# Counting triangles in a model Hf–Si–O diagram

Fix temperature and pressure. Every phase has a fixed composition, and the elements are the corner phases. Each compound is strictly stable: its Gibbs energy lies below that of every mixture of other phases with the same overall composition. The diagram is taken to be non-degenerate: no equilibrium involves four phases.

The model has one compound on each edge, HfO₂, SiO₂ and HfSi₂, and one inside, HfSiO₄. So $b=3$ and $i=1$. The assumed Gibbs energies of formation from the elements, per formula unit, are

- HfO₂: $H=$ −11 eV
- SiO₂: $S=$ −9 eV
- HfSiO₄: $Z=$ −20.2 eV
- HfSi₂: $D=$ −1.5 eV

**Predict:** how many three-phase triangles are there?

## Solve the model

Three coexisting phases fix the chemical potentials $\mu$ through $G_j=\sum_k n_{jk}\mu_k$, where $n_{jk}$ counts atoms of element $k$ in one formula unit of phase $j$. The elements have $G=0$. For any other phase, define the excess

$$\delta_j=G_j-\sum_k n_{jk}\mu_k .$$

If every other phase has $\delta_j>0$, any mixture containing one of them costs more than the three chosen phases. The triangle is then an equilibrium.

| Triangle | $(\mu_{\rm Hf},\mu_{\rm Si},\mu_{\rm O})$ | Smallest $\delta$ (eV) | Area share |
|---|---|---|---|
| O, HfO₂, HfSiO₄ | $(H,\,Z-H,\,0)$ | 0.20 | 1/18 |
| O, SiO₂, HfSiO₄ | $(Z-S,\,S,\,0)$ | 0.20 | 1/18 |
| Si, SiO₂, HfSiO₄ | $(Z-2S,\,0,\,S/2)$ | 0.20 | 1/9 |
| Si, HfO₂, HfSiO₄ | $(2H-Z,\,0,\,(Z-H)/2)$ | 0.20 | 1/9 |
| Si, HfO₂, HfSi₂ | $(D,\,0,\,(H-D)/2)$ | 0.30 | 2/9 |
| Hf, HfO₂, HfSi₂ | $(0,\,D/2,\,H/2)$ | 0.75 | 4/9 |

Area shares are determinants of the atomic fractions. Equilibrium triangles cannot overlap, and these shares sum to 1, so the list is complete: six triangles.

The atomic fraction of Si runs along the horizontal axis and that of O along the vertical one, with Hf at the origin; temperature, pressure and the formation energies are fixed, with $D=$ −1.5 eV. The tie lines and edges enclose the six triangles of the table, without gaps or overlaps. The line from HfO₂ to Si is the shared side of two of them.

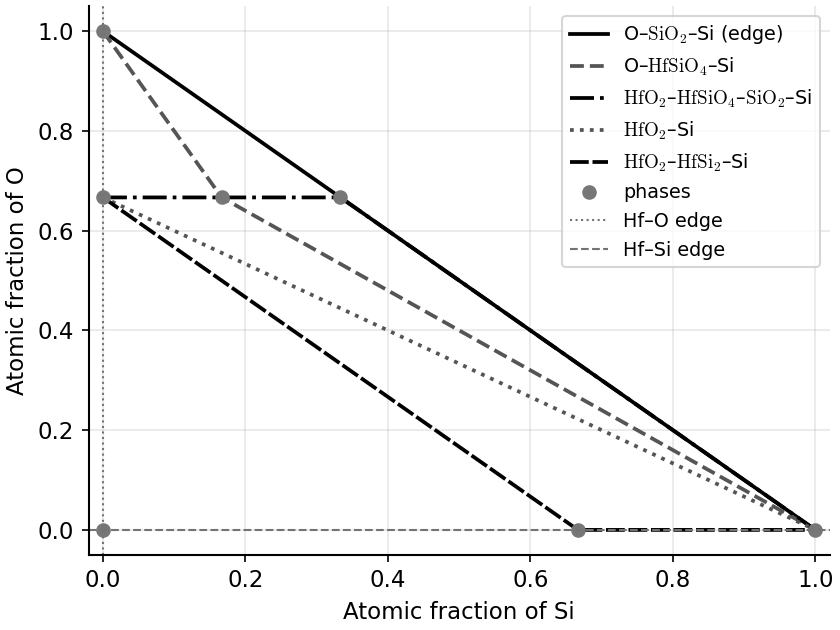

## Compare with the general count

**Predict:** what angle do the triangles fill around an edge compound, and around an interior one?

They fill $\pi$ and $2\pi$. The three corners together supply another $\pi$. No compound lies partway along a triangle's side, since it would be a fourth coexisting phase or would violate strict stability. Adding the angles of all $T$ triangles gives

$$T\pi=\pi+b\pi+2\pi i\quad\Rightarrow\quad T=1+b+2i .$$

Here $T=1+3+2=6$, as found.

To count the $E$ interior tie lines, note that each borders two triangles, while each of the $b+3$ outer segments borders one:

$$3T=2E+b+3\quad\Rightarrow\quad E=b+3i=6 .$$

## Judge the contact with Si

The tie line Si–HfO₂ borders two triangles in the table. Its rival is HfSiO₄–HfSi₂, reached by

$$2\,\mathrm{HfO_2}+3\,\mathrm{Si}\rightarrow\mathrm{HfSiO_4}+\mathrm{HfSi_2},\qquad \Delta G=Z+D-2H .$$

In the model $\Delta G=$ 0.30 eV, which is positive, so HfO₂ and Si coexist.

**Predict:** if $D$ drops to an assumed −1.9 eV, does the count change?

Now $\Delta G=$ −0.10 eV, and the rival tie line wins. The triangles Si–HfSiO₄–HfSi₂ and HfO₂–HfSiO₄–HfSi₂ replace the two that shared Si–HfO₂. The count stays at six, yet HfO₂ and Si no longer coexist.

In a non-degenerate diagram, a count below $1+b+2i$ therefore reveals a missing triangle. A correct count does not select the tie lines; the signs of the reaction energies do.